# Critical thickness from force balance: closed solution and breakdown misfit

A coherent film pushes a threading dislocation forward with a force proportional to the film thickness $h$. The misfit segment that the dislocation leaves behind holds it back with a line energy that grows as $\ln h$. The Matthews–Blakeslee critical thickness $h_c$ is the thickness at which the net force turns from negative to positive as the film grows.

This page solves the balance in closed form, first for one screw dislocation and its image, then for a mixed dislocation in a biaxially strained film. Both cases have a breakdown misfit above which the balance has no solution.

## Premises and conventions

1. The film has a flat, traction-free surface and lies on a semi-infinite substrate. Both are isotropic and linearly elastic, with the same shear modulus $\mu$ and Poisson ratio $\nu$.
2. Before the dislocation moves, the film is uniformly strained and the substrate is unstrained.
3. One threading dislocation is already present. It glides without changing shape and lays down a long, straight misfit segment in the interface. Its Burgers vector has length $b$ and the sign that relieves the strain.
4. The energy consists of the work of the misfit stress and the line energy of the misfit segment. The model contains no lattice friction and no surface-step energy.
5. The segment is a Volterra line. Its core enters through one length $h_0$, the depth at which the line energy extrapolates to zero. We set $h_0=b/e$, where $e$ is the base of the natural logarithm, and vary this choice in the last section.

When the threading dislocation advances by $dL$, the misfit segment lengthens by $dL$. The net force $P$ on the threading dislocation is therefore the work released per unit length of segment minus the line energy $E$ per unit length. For $P>0$ the segment grows, and for $P<0$ it shrinks.

## The smallest model: one screw line and its image

Let $z$ be the depth below the surface and let the segment run along $y$. Give the film a pure shear misfit $\gamma>0$, so that its stress is $\sigma_{xy}=\mu\gamma$. A screw dislocation relieves this stress, and its field has a single displacement component $u$ along $y$.

For a line at $x=0$ and depth $s$, add an opposite line at $z=-s$:

$$
u=\frac{b}{2\pi}\left[\arctan\frac{z+s}{x}-\arctan\frac{z-s}{x}\right].
$$

This field satisfies Laplace's equation and jumps by $b$ across the plane $x=0$ between the surface and the line. Its stresses are

$$
\sigma_{xy}=\mu\,\partial_x u=\frac{\mu b}{2\pi}\left[\frac{z-s}{x^2+(z-s)^2}-\frac{z+s}{x^2+(z+s)^2}\right],
$$

$$
\sigma_{zy}=\mu\,\partial_z u=\frac{\mu b}{2\pi}\left[\frac{x}{x^2+(z+s)^2}-\frac{x}{x^2+(z-s)^2}\right].
$$

The traction $\sigma_{zy}$ vanishes at $z=0$, so one image meets the free-surface condition.

The Peach–Koehler force per unit length toward larger depth is $b\sigma_{xy}$, with the line's own singular term left out. At $x=0$, $z=s$ the image term gives $-\mu b^2/(4\pi s)$, an attraction to the surface. The work done against this attraction is the line energy:

$$
E(h)=\int_{h_0}^{h}\frac{\mu b^2}{4\pi s}\,ds=\frac{\mu b^2}{4\pi}\left(1+\ln\frac{h}{b}\right).
$$

The misfit stress exerts the constant force $\mu\gamma b$ per unit length. It does the work $\mu\gamma bh$ as the line goes from the surface to the interface. The net force on the threading dislocation is then

$$
P(h)=Sh-A\left(1+\ln\frac{h}{b}\right), \tag{1}
$$

with $S=\mu\gamma b$ and $A=\mu b^2/(4\pi)$. In terms of the reduced thickness $t=h/b$,

$$
P=Sb\,G(t),\qquad G(t)=t-K(1+\ln t),\qquad K=\frac{A}{Sb}. \tag{2}
$$

The shear modulus cancels from $K$, and the screw model has $K=1/(4\pi\gamma)$.

## Closed solution

### Counting the roots

The function $G$ tends to $+\infty$ both for $t\to0$ and for $t\to\infty$. Its derivatives are $G'=1-K/t$ and $G''=K/t^2>0$. It therefore has a single minimum, at $t=K$, with the value

$$
G_{\min}=-K\ln K. \tag{3}
$$

The sign of this minimum separates three cases.

- **$K>1$.** There are two roots $t_-<t_+$, and the dislocation is held back between them. Since $G(1/e)=1/e>0$ and $G(1)=1-K<0$, the roots obey $1/e<t_-<1<K<t_+$.
- **$K=1$.** The roots merge at $t=1$, that is, at $h=b$.
- **$K<1$.** There is no real root, and $P>0$ at every thickness.

For $K>1$ the force turns from negative to positive at $t_+$, so $h_c=bt_+$. The lower root belongs to a film thinner than one Burgers vector. It arises because the line energy falls to zero at $h=b/e$, where the work term is still positive.

### The Lambert form

The Lambert function $W(\zeta)$ solves $We^W=\zeta$. The product $we^w$ has its minimum $-1/e$ at $w=-1$. For $-1/e\le\zeta<0$ there are two real branches, $W_0\ge-1$ and $W_{-1}\le-1$, and for $\zeta<-1/e$ there is none.

The condition $G=0$ reads $t/K=\ln(et)$. Exponentiating gives $te^{-t/K}=1/e$, and multiplying by $-1/K$ gives

$$
\left(-\frac{t}{K}\right)e^{-t/K}=-\frac{1}{eK}.
$$

Thus $-t/K$ is a value of $W$. Because $t_+>K$, the upper root lies on the lower branch:

$$
\boxed{h_c=-bK\,W_{-1}\!\left(-\frac{1}{eK}\right)},\qquad K\ge1. \tag{4}
$$

The other root is $t_-=-K\,W_0(-1/(eK))$. The requirement that the argument be at least $-1/e$ is the condition $K\ge1$ found from (3). At $K=1$ both branches equal $-1$, and (4) gives $h_c=b$.

### Approach to the breakdown

Solving $G=0$ for $K$ gives

$$
K=\frac{t}{1+\ln t}. \tag{5}
$$

With $t=1+\epsilon$ this expands as $K-1=\tfrac12\epsilon^2-\tfrac56\epsilon^3+O(\epsilon^4)$. Inverting the series yields

$$
t_\pm=1\pm\sqrt{2(K-1)}+\tfrac53(K-1)+O\!\left((K-1)^{3/2}\right).
$$

The critical thickness therefore ends at the finite value $b$ with a square-root singularity. Logarithmic differentiation of (5) gives its sensitivity to $K$:

$$
\Sigma=\frac{d\ln h_c}{d\ln K}=1+\frac{1}{\ln t_+}. \tag{6}
$$

Since $K$ is inversely proportional to the misfit and $\Sigma>1$, the critical thickness falls faster than the inverse misfit. The sensitivity diverges as $K\to1$.

### Numbers for the screw model

The screw model breaks down at $\gamma^*=1/(4\pi)$. One point can be checked by hand: for $\gamma=1/(2\pi e)$ we have $K=e/2$ and $W_{-1}(-2/e^2)=-2$, so $h_c=eb$. The table lists these two cases between two assumed shear misfits.

| $\gamma$ (%) | $K$ | $W_{-1}$ | $t_-$ | $t_+=h_c/b$ |
|---|---|---|---|---|
| 2 | 3.98 | −3.69 | 0.408 | 14.7 |
| 5.85 | 1.36 | −2 | 0.552 | 2.72 |
| 7.96 | 1 | −1 | 1 | 1 |
| 10 | 0.796 | not real | none | none |

## The general statement: a mixed dislocation under biaxial misfit

Let $f=|a_s-a|/a$ be the magnitude of the in-plane strain of a coherent film with lattice constant $a$ on a substrate with lattice constant $a_s$. Hooke's law with zero normal stress gives an equibiaxial stress of magnitude

$$
\sigma=2\mu\,\frac{1+\nu}{1-\nu}\,f.
$$

Let $\theta$ be the angle between the Burgers vector and the misfit line. Let $\lambda$ be the angle between the Burgers vector and the direction in the interface perpendicular to that line, chosen so that $\cos\lambda>0$. A pure screw has $\cos\lambda=0$ and takes no work from this stress, which is why the smallest model uses a shear misfit.

**Work term.** If the glide plane is inclined by $\phi$ to the interface, the resolved shear stress is $\sigma\cos\lambda\sin\phi$. The area swept per unit length of segment is $h/\sin\phi$. The work per unit length is $b$ times their product, so $S=\sigma b\cos\lambda$.

**Line energy.** For a straight dislocation at depth $s$, parallel to the free surface of a homogeneous half-space, the image-force theorem of Barnett and Lothe gives an attraction $A/s$ per unit length. Here $A$ is the prelogarithmic energy factor of the same line in an infinite solid. The screw component $b\cos\theta$ and the edge component $b\sin\theta$ contribute additively:

$$
A=\frac{\mu b^2}{4\pi}\left(\cos^2\theta+\frac{\sin^2\theta}{1-\nu}\right)=\frac{\mu b^2(1-\nu\cos^2\theta)}{4\pi(1-\nu)}.
$$

Integrating from $h_0=b/e$ reproduces (1) with these values of $S$ and $A$. Equations (2) to (6) then carry over, with

$$
K=\frac{1-\nu\cos^2\theta}{8\pi f(1+\nu)\cos\lambda}=\frac{f^*}{f},\qquad
f^*=\frac{1-\nu\cos^2\theta}{8\pi(1+\nu)\cos\lambda}. \tag{7}
$$

The breakdown misfit $f^*$ depends on $\nu$ and the slip geometry, and it is independent of $\mu$ and $b$. By (5), the misfit that balances the line energy at a given thickness is $f^*(1+\ln t)/t$. This expression has its maximum $f^*$ at $h=b$, so no thickness balances a larger misfit.

The two models compare as follows.

| Quantity | Screw model | Mixed dislocation |
|---|---|---|
| Misfit stress | $\mu\gamma$ | $2\mu f(1+\nu)/(1-\nu)$ |
| $K$ | $\gamma^*/\gamma$ | $f^*/f$ |
| Breakdown misfit | $1/(4\pi)$ | $f^*$ of (7) |
| Thickness at breakdown | $b$ | $b$ |

The screw model thus reproduces the general $h_c/b$ when its shear misfit is set to $\gamma=f/(4\pi f^*)$.

## A model film beyond the breakdown

As a stand-in for InAs on GaAs we take a model (001) zinc-blende film on a zinc-blende substrate. We assume $a$ = 0.6 nm, $\nu$ = 0.3, $\mu$ = 30 GPa and a misfit $f$ = 7 %. The results below belong to this model and are not data for the two compounds.

We also assume the Burgers vector $\tfrac a2[101]$ on the $(11\bar1)$ plane, with the misfit line along $[1\bar10]$. The in-plane normal to the line is $[110]$, so $\cos\theta=\cos\lambda=\tfrac12$, and $b=a/\sqrt2$ = 0.424 nm. Equation (7) becomes

$$
f^*=\frac{1-\nu/4}{4\pi(1+\nu)},
$$

which is 5.66 %. The table raises the misfit toward the assumed value with the other parameters fixed. One monolayer, a cation plane plus an anion plane, has thickness $a/2$.

| $f$ (%) | $K$ | $h_c$ (nm) | $h_c$ (monolayers) | $\Sigma$ |
|---|---|---|---|---|
| 0.5 | 11.3 | 24.2 | 80.8 | 1.25 |
| 1 | 5.66 | 9.99 | 33.3 | 1.32 |
| 2 | 2.83 | 3.85 | 12.8 | 1.45 |
| 4 | 1.42 | 1.25 | 4.16 | 1.93 |
| 5 | 1.13 | 0.761 | 2.54 | 2.71 |
| 5.66 | 1 | 0.424 | 1.41 | diverges |
| 7 | 0.809 | none | none | none |

The row with $f$ = 2 % corresponds to the screw model at $\gamma$ = 2.81 %, and both give $h_c/b$ = 9.08. The assumed misfit of 7 % corresponds to $\gamma$ = 9.84 %, which exceeds $\gamma^*$.

At that misfit the argument of the Lambert function is −0.455, below $-1/e$ = −0.368. By (2) and (3), the smallest net force over all thicknesses is

$$
P_{\min}=-A\ln K.
$$

With $A$ = 3.54 eV/nm, this is 0.752 eV/nm. The force is positive, so the missing root means that the threading dislocation advances at every thickness of the model film.

Iterating the balance as $t_{n+1}=K(1+\ln t_n)$ cannot supply a thickness either. The iteration is $t_{n+1}=t_n-G(t_n)$, so each step lowers $t$ by at least $-K\ln K$ = 0.172. After finitely many steps $t$ is no longer positive and the logarithm has no real value.

## Dependence on the core length

Replace $h_0=b/e$ by $h_0=b/\beta$, with a positive core constant $\beta$. The balance becomes $t=K\ln(\beta t)$. The substitutions $t'=\beta t/e$ and $K'=\beta K/e$ turn it into $t'=K'(1+\ln t')$, the equation already solved. Hence

$$
h_c=-bK\,W_{-1}\!\left(-\frac{1}{\beta K}\right),\qquad K\ge\frac{e}{\beta}. \tag{8}
$$

The breakdown now occurs at the misfit $\beta f^*/e$ and the thickness $eb/\beta$. The model film at 7 % regains a root for $\beta\ge e/K$ = 3.36. At this threshold the added line energy $A\ln(\beta/e)$ equals the $P_{\min}$ found above.

An assumed $\beta$ = 4 moves the breakdown misfit to 8.33 % and gives the model film $h_c$ = 0.587 nm. At $f$ = 0.5 %, the same change of core constant shifts $h_c$ from 24.2 nm to 26.5 nm. The threshold $K=1$ and the end point $h_c=b$ therefore hold under premises 1 to 5 with $h_0=b/e$, and (8) replaces them for any other core length.

The plot below shows the misfit $f^*(b/h)\ln(h/h_0)$ at which $P=0$ against the thickness of the model film, with $b$ = 0.424 nm and $\nu$ = 0.3, for $h_0=b/e$ and for $\beta$ = 4. The dislocation is held back below each curve and advances above it, and the falling side of the curve gives $h_c$. For $h_0=b/e$ the maximum $f^*$ = 5.66 % at $h=b$ stays below the assumed misfit of 7 %, whereas the shorter core length raises the maximum to 8.33 % and restores a crossing at $h_c$ = 0.587 nm.

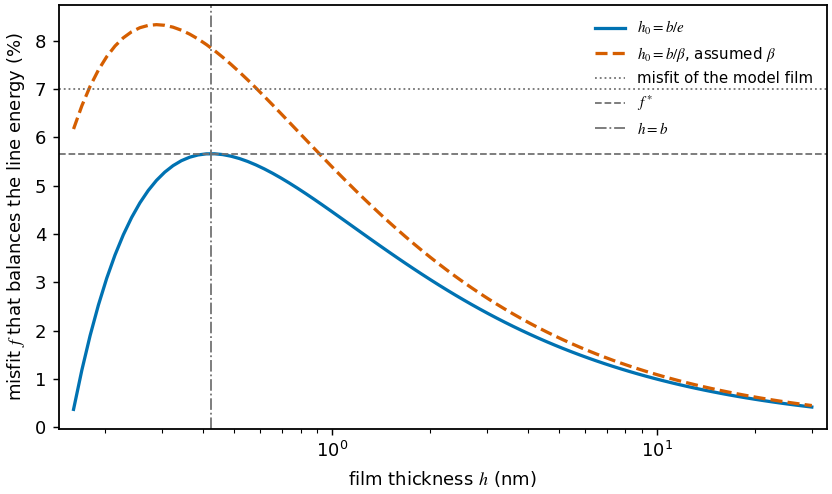

